\section*{Does self-sputtering move the optimum energy for subplanted interstitials?}

\textbf{Question.} I grow carbon from a mass-selected ion beam and want the ion energy $E$ that leaves the most interstitials in the film. My model has implantation per ion scaling as $E^{1/2}$ and spike relaxation as $kE^{5/3}$. With net atom flux $F$ and ion flux $J$, the retained density is proportional to $E^{1/2}/(F/J+kE^{5/3})$, which peaks at $E=[3F/(7kJ)]^{3/5}$. But my ions also sputter the film, so $F$ is smaller than $J$. Do I just put the reduced $F$ into the formula? That would lower the optimum energy.

\bigskip
\textbf{Answer.} No. If the sputtering yield rises faster than $E^{1/2}$, the optimum moves \emph{up}. The formula assumes that $F/J$ does not depend on $E$, and putting in a reduced value repairs the value of $F/J$ but not its slope.

\subsection*{Where the assumption enters}

Let $c$ be the number of interstitials per film atom, with $c\ll 1$ and the atomic density of the film fixed, so that the retained density is proportional to $c$. Take the bombarded surface layer as well mixed and in a steady state. Per unit area and time,
\begin{itemize}
\item implantation supplies $J a E^{1/2}$ interstitials, where $a$ is a constant;
\item each ion's spike frees $kE^{5/3}$ atoms to relax, a fraction $c$ of which are interstitials, so relaxation removes $JkE^{5/3}c$;
\item growth buries $Fc$ below the layer.
\end{itemize}
Supply equals loss, so
\begin{equation}
c(E)=\frac{aE^{1/2}}{f+kE^{5/3}},\qquad f=\frac{F}{J}.
\label{balance}
\end{equation}
Nothing so far requires $f$ to be constant. The derivative does the sorting:
\begin{equation}
\frac{d\ln c}{d\ln E}
=\frac{f-2E\,\dfrac{df}{dE}-\dfrac{7}{3}kE^{5/3}}{2\left(f+kE^{5/3}\right)} .
\label{slope}
\end{equation}
Your formula follows when the term $2E\,df/dE$ is dropped. That is the step to look at.

\subsection*{What a mass-selected beam does to $f$}

Suppose that every film atom arrives as an ion, every ion sticks, and each ion sputters $Y(E)$ film atoms on average. Then
\begin{equation}
f(E)=1-Y(E),
\end{equation}
and the film grows as long as $Y<1$. I also take the sputtered atoms to come from ordinary surface sites, so that sputtering does not itself carry interstitials away.

Setting the numerator of (\ref{slope}) to zero gives the condition for the optimum energy $E_m$:
\begin{equation}
\frac{7}{3}kE_m^{5/3}=1-Y(E_m)+2E_mY'(E_m).
\label{condition}
\end{equation}
Sputtering appears twice, with opposite signs. The term $-Y$ is the one you had in mind: slower growth leaves an interstitial exposed to more spikes before it is buried, which favours a lower energy. The term $2EY'$ says that raising the energy slows the burial further, and so reduces the dilution of the implanted atoms by growth. That favours a higher energy.

\subsection*{The first correction}

Without sputtering $f=1$, and the optimum is
\begin{equation}
E_0=\left(\frac{3}{7k}\right)^{3/5}.
\end{equation}
Write $E_m=E_0(1+\delta)$, $Y_0=Y(E_0)$, and let $p=E_0Y'(E_0)/Y_0$ be the local exponent of the yield. To first order in $Y_0$, at fixed $p$, the left side of (\ref{condition}) is $1+\frac{5}{3}\delta$ and the right side is $1+(2p-1)Y_0$. Hence
\begin{equation}
\boxed{\;\frac{E_m-E_0}{E_0}\simeq\frac{3}{5}\,(2p-1)\,Y_0\;}
\label{shift}
\end{equation}
Putting $F/J=1-Y_0$ into the constant-$f$ formula gives instead
\begin{equation}
E_{\rm plug}=E_0(1-Y_0)^{3/5}\simeq E_0\left(1-\frac{3}{5}Y_0\right),
\end{equation}
which is (\ref{shift}) with $p$ set to zero. For $p=1$ the two shifts have equal size and opposite sign to this order.

The case $p=\frac12$ is a useful check. If $Y=BE^{1/2}$ at all energies considered, then
\begin{equation}
\frac{a}{c}=E^{-1/2}-B+kE^{7/6}.
\end{equation}
Sputtering adds a constant to $a/c$, so the peak gets higher but stays at $E_0$, whatever the size of $B$ within the growth range.

The height of the peak also changes. Since $c$ is stationary at the optimum, the shift of the energy affects the height in second order only. The first-order change comes from the denominator of (\ref{balance}) at $E_0$, which drops from $\frac{10}{7}$ to $\frac{10}{7}-Y_0$:
\begin{equation}
\frac{c_{\max}}{c_{\max}^{(Y=0)}}\simeq 1+\frac{7}{10}Y_0 .
\end{equation}

\subsection*{How large is it for your beam?}

This needs a spike strength and a yield. I use assumed model parameters, so the results below belong to the model and are not measured properties of carbon. At a reference energy $E_r$ of 100 eV, let the spike free an assumed 0.4 atoms per ion on average, which fixes $k$ through the value of $kE_r^{5/3}$. Let the yield there be an assumed 0.1 atoms per ion, rising as a power of the energy with an assumed exponent $p=$ 1, that is, linearly.

The optimum without sputtering is then $E_0=$ 104 eV, where the yield is $Y_0=$ 0.104. With $x=E/E_0$, condition (\ref{condition}) becomes
\begin{equation}
x^{5/3}=1+Y_0x .
\end{equation}
The difference $1+Y_0x-x^{5/3}$ is concave and starts from 1 at $x=0$, so it changes sign once, from plus to minus. By (\ref{slope}) the root is therefore the maximum of $c$ within the growth range. The three estimates are:

\begin{center}
\begin{tabular}{lcc}
\hline
Treatment of $F/J$ & Optimum (eV) & Shift from $E_0$ (percent)\\
\hline
reduced value, no slope & 97.6 & −6.39\\
first correction (\ref{shift}) & 111 & 6.25\\
full root of (\ref{condition}) & 111 & 6.52\\
\hline
\end{tabular}
\end{center}

So the first correction raises the optimum by 6.52 eV, and solving the full condition adds another 0.278 eV. Plugging in the reduced flux sends you the wrong way.

The plot below shows the optimum energy from the three treatments as the yield at $E_r=$ 100 eV is varied, with the spike strength held at 0.4 freed atoms per ion at that energy and the yield exponent at $p=$ 1. The full root moves up from $E_0$ as the yield grows, and the first correction stays close to it at small yields. The reduced value without the slope moves down instead.

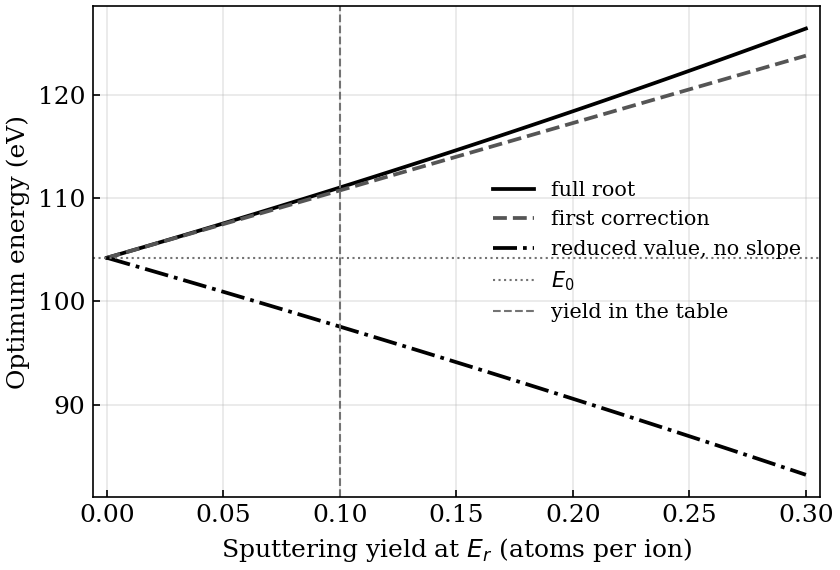

How much does the wrong energy cost? In this model, running at $E_0$ instead of $E_m$ loses 0.13 percent of the largest attainable interstitial content. Running at the plugged-in energy loses 0.51 percent. Both losses are small because the maximum is flat. The content itself is more sensitive: its peak value is 8.01 percent above that of the same model without sputtering.

\subsection*{If sputtering removes interstitials too}

Let the sputtered atoms contain interstitials at a fraction $\theta$ of the layer's concentration. The loss by burial and sputtering together is then
\begin{equation}
J(1-Y)c+J\theta Yc=J\left[1-(1-\theta)Y\right]c ,
\end{equation}
so every $Y$ above is replaced by $(1-\theta)Y$. For $\theta=1$ the correction vanishes and the optimum returns to $E_0$. For $0\le\theta<1$ the sign of the first-order shift is still set by $2p-1$.

For your beam, then, keep $E_0$ with $F/J=1$ as the starting point and add (\ref{shift}). You need the yield at $E_0$ and also its local exponent.